# Maxwell–Wagner charge in a nitride/oxide bilayer: response to one change at a time

A stack of two ohmic dielectric layers held at a constant voltage $V$ collects free charge at its interface. The charge per area tends to $Q_\infty$ with the time constant $\tau$:

$$Q_\infty=V\,\frac{\varepsilon_2\sigma_1-\varepsilon_1\sigma_2}{\sigma_1d_2+\sigma_2d_1},\qquad \tau=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}.\tag{1}$$

Here $\varepsilon_i$, $\sigma_i$ and $d_i$ are the permittivity, conductivity and thickness of layer $i$. Fields count as positive when they point from layer 1 to layer 2.

**Question.** A model Si₃N₄/SiO₂ memory bilayer is kept under a long retention bias. In which direction, and by how much, do $Q_\infty$ and $\tau$ move when

- (a) the bias is doubled,
- (b) the nitride conducts ten times better,
- (c) the oxide conducts ten times better,
- (d) the oxide is twice as thick,
- (e) the permittivity of the nitride is doubled,
- (f) the stack is warmed?

Finally, (g): how does the loss of charge after the bias period change if the electrodes are left open instead of being shorted?

## Comments on the result

**Beside "two layers": geometry and signs.** Layer 1 is the nitride and touches the gate, which is at potential $V$. Layer 2 is the oxide and touches a grounded electrode. The stack is planar and laterally uniform. The permittivities are absolute ones, $\varepsilon_i=\kappa_i\varepsilon_0$, in SI units. The interface charge $Q$ is free charge; the polarization charge is contained in the $\varepsilon_i$.

**Beside "ohmic": the premises.** Each layer has a uniform permittivity and a uniform positive conductivity, both independent of field and time. The fields are quasi-static. The electrodes are ideal conductors of equal work function and pass the current without a contact drop. The interface has no dipole and no resistance, and it accepts any sheet charge. The layers start without volume charge. Within a layer, continuity and Gauss's law give $\partial\rho/\partial t=-(\sigma_i/\varepsilon_i)\rho$ for the volume charge density, so $\rho$ stays zero and each field $E_i$ is uniform. These premises set the range of validity of all that follows.

**Beside equation (1): the steps.** The voltage sum, Gauss's law at the interface and charge conservation read

$$E_1d_1+E_2d_2=V,\qquad Q=\varepsilon_2E_2-\varepsilon_1E_1,\qquad \frac{dQ}{dt}=\sigma_1E_1-\sigma_2E_2.\tag{2}$$

With $D=\varepsilon_1d_2+\varepsilon_2d_1$, the first two give

$$E_1=\frac{\varepsilon_2V-d_2Q}{D},\qquad E_2=\frac{\varepsilon_1V+d_1Q}{D}.\tag{3}$$

Positive charge thus lowers the field that feeds the interface and raises the field that drains it. Inserting (3) into the third relation yields

$$\frac{dQ}{dt}=\frac{V(\varepsilon_2\sigma_1-\varepsilon_1\sigma_2)-Q(\sigma_1d_2+\sigma_2d_1)}{D}=\frac{Q_\infty-Q}{\tau},\tag{4}$$

which identifies both quantities in (1). The conduction currents are finite, so $Q$ does not jump when the bias is switched on. An initially uncharged interface therefore follows $Q(t)=Q_\infty(1-e^{-t/\tau})$.

**Beside the numerator: what fixes the sign.** In the steady state both layers carry the same current density $J$, so that $E_i=J/\sigma_i$. With the dielectric relaxation times $\tau_i=\varepsilon_i/\sigma_i$, Gauss's law becomes

$$Q_\infty=J(\tau_2-\tau_1),\qquad J=\frac{V}{d_1/\sigma_1+d_2/\sigma_2}.\tag{5}$$

The charge is positive when the current runs from the layer that relaxes faster into the layer that relaxes more slowly. For $V>0$ this means $r<1$, where $r=\tau_1/\tau_2$. The ratio $r$ contains no thickness.

**Beside "tends to": what is redistributed.** Define the capacitances and conductances per area, $C_i=\varepsilon_i/d_i$ and $G_i=\sigma_i/d_i$. By (3), the oxide takes the fraction $g=C_1/(C_1+C_2)$ of the voltage while $Q=0$. By (5), it takes the fraction $f=G_1/(G_1+G_2)$ in the steady state. Equation (3) also shows that a charge $Q$ adds $Q/(C_1+C_2)$ to the oxide voltage, so

$$Q_\infty=(C_1+C_2)(f-g)\,V.\tag{6}$$

The interface charge is the amount needed to turn a capacitive voltage divider into a resistive one.

**Beside $\tau$: why the layers act in parallel.** At fixed $V$ both electrode potentials are pinned. A change of the interface potential then charges both capacitances and drives current through both conductances. Dividing the numerator and denominator of $\tau$ by $d_1d_2$ gives

$$\tau=\frac{C_1+C_2}{G_1+G_2}=f\,\tau_1+(1-f)\,\tau_2.\tag{7}$$

Since $0<f<1$, the time constant lies between $\tau_1$ and $\tau_2$, and the layer of larger conductance has the larger weight.

**Beside "model": the reference stack.** Take $d_1$ = 6 nm, $d_2$ = 4 nm, $V$ = 2 V and a temperature $T_0$ = 300 K. The assumed relative permittivities are $\kappa_1$ = 7 and $\kappa_2$ = 4. The assumed conductivities are $\sigma_1$ = 1 × 10⁻¹⁵ S/m and $\sigma_2$ = 1 × 10⁻¹⁶ S/m. All numbers below belong to this model.

The layer times are $\tau_1$ = 6.20 × 10⁴ s and $\tau_2$ = 3.54 × 10⁵ s, so $r$ = 0.175 and the charge is positive. The oxide's share of the voltage rises from $g$ = 0.538 to $f$ = 0.870, and its field rises from 0.269 V/nm to 0.435 V/nm. Equation (1) gives $Q_\infty/e$ = 7.93 × 10¹² cm⁻², with $e$ the elementary charge, and $\tau$ = 1.00 × 10⁵ s.

## Comments on the changes

A prime marks a value after the change. Unprimed quantities, including $f$, $g$ and $r$, are those of the reference stack.

**Beside $V$: (a) twice the bias.**

*Reasoning.* The capacitances and conductances do not depend on $V$. By (6) and (7) the steady charge doubles and the time constant stays the same. A fixed charge level is nevertheless reached sooner, because it is a smaller fraction of the final charge.

*Calculation.* Starting from zero, a level $Q_{\rm th}$ between 0 and $Q_\infty$ is reached at

$$t_{\rm th}=-\tau\ln\left(1-\frac{Q_{\rm th}}{Q_\infty}\right).$$

Choose half the reference steady charge as this level. Doubling the bias shortens the wait from $\tau\ln2$ = 6.94 × 10⁴ s to $\tau\ln(4/3)$ = 2.88 × 10⁴ s.

**Beside $\sigma_1$: (b) a leakier nitride.**

*Reasoning.* A larger $G_1$ moves more of the steady voltage onto the oxide. Thus $f$ grows at fixed $g$, and the charge rises by (6). The rise is bounded: $f<1$ implies $Q_\infty<C_2V$, the charge of the oxide capacitor with the whole bias across it. The total conductance grows, so $\tau$ falls.

*Calculation.* Multiply $\sigma_1$ by $a_1$ and $\sigma_2$ by $a_2$ in (1), and divide by the reference values:

$$\frac{Q_\infty'}{Q_\infty}=\frac{a_1-a_2r}{(1-r)\,[a_1f+a_2(1-f)]},\qquad \frac{\tau'}{\tau}=\frac{1}{a_1f+a_2(1-f)}.\tag{8}$$

For $a_1=10$ and $a_2=1$ the charge is multiplied by 1.35 and the time constant by 0.113. No increase of $\sigma_1$ can take the charge factor beyond $C_2V/Q_\infty$ = 1.39, whereas $\tau'$ tends to zero as $a_1$ grows without bound.

**Beside $\sigma_2$: (c) a leakier oxide.**

*Reasoning.* A larger $G_2$ drains the interface and lowers $f$, so the charge falls. It passes through zero when the two layer times become equal, which by (5) happens at $a_2=1/r$ = 5.71. A factor of ten lies beyond this value, so the charge must change sign. Since $f>0$, it stays above $-C_1V$. The time constant falls again, but less than in (b), because the oxide supplies the smaller part of $G_1+G_2$.

*Calculation.* Equation (8) with $a_1=1$ and $a_2=10$ gives a charge factor of −0.418 and a time factor of 0.460. The oxide's steady share of the voltage is now $f'$ = 0.400, which is below $g$. The oxide field therefore decreases during the bias period, whereas in the reference stack it increases.

Changes (b) and (c) both speed up the relaxation, yet they move the charge in opposite directions. Applied together, $a_1=a_2=10$, they leave $Q_\infty$ unchanged and divide $\tau$ by ten.

**Beside $d_2$: (d) a thicker oxide.**

*Reasoning.* The layer times are unchanged, and the added resistance lowers $J$. By (5) the charge falls and keeps its sign. The thicker oxide also takes a larger share $f$ of the voltage, which by (7) moves $\tau$ toward $\tau_1$. In this stack $\tau_1$ is the shorter layer time, so the more resistive stack settles sooner. For $r>1$ the same argument would give a longer time constant.

*Calculation.* Replacing $d_2$ by $\lambda d_2$ in (1) gives

$$\frac{Q_\infty'}{Q_\infty}=\frac{1}{1+(\lambda-1)f},\qquad \frac{\tau'}{\tau}=\frac{1+(\lambda-1)g}{1+(\lambda-1)f}.\tag{9}$$

For $\lambda=2$ the factors are 0.535 for the charge and 0.823 for the time. In terms of (7), halving $C_2$ and $G_2$ removes 23.1 % of the total capacitance and 6.52 % of the total conductance, so their quotient drops.

**Beside $\varepsilon_1$: (e) a more polarizable nitride.**

*Reasoning.* The steady current and the steady fields contain no permittivity, so they stay as they were. The displacement $\varepsilon_1E_1$ in the nitride grows, and Gauss's law in (2) then requires less positive charge. The capacitance $C_1$ grows at fixed conductances, so the relaxation slows down.

*Calculation.* Replacing $\varepsilon_1$ by $\lambda\varepsilon_1$ in (1) gives

$$\frac{Q_\infty'}{Q_\infty}=\frac{1-\lambda r}{1-r},\qquad \frac{\tau'}{\tau}=1+(\lambda-1)g.\tag{10}$$

For $\lambda=2$ the charge factor is 0.788 and the time factor is 1.54. The stored charge has changed although both steady fields are the same as before.

**Beside both conductivities: (f) a warmer stack.**

Assume fixed permittivities and thicknesses, and Arrhenius conductivities whose factors in (8) are

$$a_i=\exp\left[\frac{W_i}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],$$

with $k_B$ the Boltzmann constant. The assumed activation energies are $W_1$ = 0.6 eV and $W_2$ = 0.9 eV.

*Reasoning.* Warming raises both conductances, so $\tau$ falls. The charge depends on the conductivities through their ratio, and equal activation energies would leave it unchanged. With $W_2>W_1$ the oxide gains on the nitride, so $f$ and the charge fall as in (c).

*Calculation.* At $T$ = 330 K the factors are $a_1$ = 8.25 and $a_2$ = 23.7. Equation (8) multiplies the charge by 0.485 and the time constant by 0.0975. The charge vanishes where $a_1=a_2r$, that is, at the temperature $T_*$ given by

$$\frac1{T_*}=\frac1{T_0}+\frac{k_B\ln r}{W_2-W_1}.\tag{11}$$

The right side is positive for this model and gives $T_*$ = 353 K. Above $T_*$ the same bias stores negative charge. No rescaling of the time axis can then turn the warm charging curve into the one at $T_0$.

Among the changes (b) to (f), only the leakier nitride lifts the final charge above the reference value, only the leakier oxide reverses its sign, and only the more polarizable nitride slows the approach to it. The curves show $Q(t)/e$ for an initially uncharged interface at $V$ = 2 V, for the reference stack at 300 K and for one change at a time, with the warmed stack at 330 K. Change (a) is not drawn, since it doubles the reference curve at every instant.

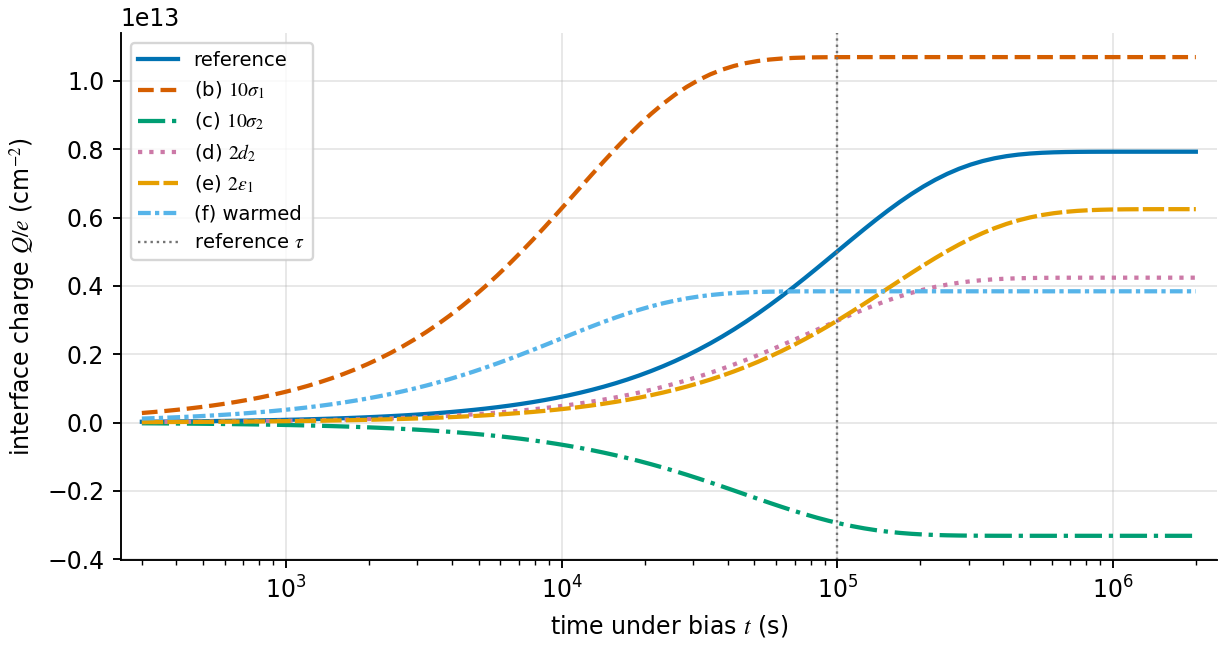

**Beside the answers: the six changes together.**

| Change | $Q_\infty'/e$ (cm⁻²) | $Q_\infty'/Q_\infty$ | $\tau'$ (s) | $\tau'/\tau$ |
|---|---|---|---|---|
| none | 7.93 × 10¹² | 1 | 1.00 × 10⁵ | 1 |
| (a) $V\to2V$ | 1.59 × 10¹³ | 2 | 1.00 × 10⁵ | 1 |
| (b) $\sigma_1\to10\sigma_1$ | 1.07 × 10¹³ | 1.35 | 1.13 × 10⁴ | 0.113 |
| (c) $\sigma_2\to10\sigma_2$ | −3.32 × 10¹² | −0.418 | 4.60 × 10⁴ | 0.460 |
| (d) $d_2\to2d_2$ | 4.24 × 10¹² | 0.535 | 8.24 × 10⁴ | 0.823 |
| (e) $\varepsilon_1\to2\varepsilon_1$ | 6.25 × 10¹² | 0.788 | 1.54 × 10⁵ | 1.54 |
| (f) warmed to 330 K | 3.84 × 10¹² | 0.485 | 9750 | 0.0975 |

**Beside "held at a constant voltage": (g) open instead of shorted electrodes.**

Let the reference stack reach its steady state, and restart the clock when the bias ends. Below, $Q_\infty$ and $J$ keep their values from the bias period. The open electrodes are taken to have no external capacitance or leakage.

*Reasoning.* A short sets $V=0$. By (3) the two fields then point away from the positive interface charge, and both layers drain it. Opening the circuit leaves the fields at their steady values at the first instant. Inflow and outflow still balance, so the charge starts to fall with zero slope and should last longer.

*Calculation.* For the short, (4) with $V=0$ gives $Q_{\rm short}=Q_\infty e^{-t/\tau}$. With open electrodes, the gate charge $\varepsilon_1E_1$ and the counter-electrode charge $-\varepsilon_2E_2$ change by conduction through the adjacent layer. Hence $\varepsilon_i\,dE_i/dt=-\sigma_iE_i$, and each field decays from $J/\sigma_i$ with its own time $\tau_i$. Gauss's law gives

$$Q_{\rm open}=J\left(\tau_2e^{-t/\tau_2}-\tau_1e^{-t/\tau_1}\right)=Q_\infty\,\frac{e^{-t/\tau_2}-r\,e^{-t/\tau_1}}{1-r}.\tag{12}$$

Because $\tau_1<\tau<\tau_2$, it follows for every $t>0$ that

$$Q_{\rm open}>Q_\infty e^{-t/\tau_2}>Q_{\rm short}.$$

The shorted stack loses half its charge in $\tau\ln2$ = 6.94 × 10⁴ s. Solving (12) for $Q_{\rm open}=Q_\infty/2$ gives 3.13 × 10⁵ s, so opening the circuit lengthens the time to half charge by a factor of 4.51.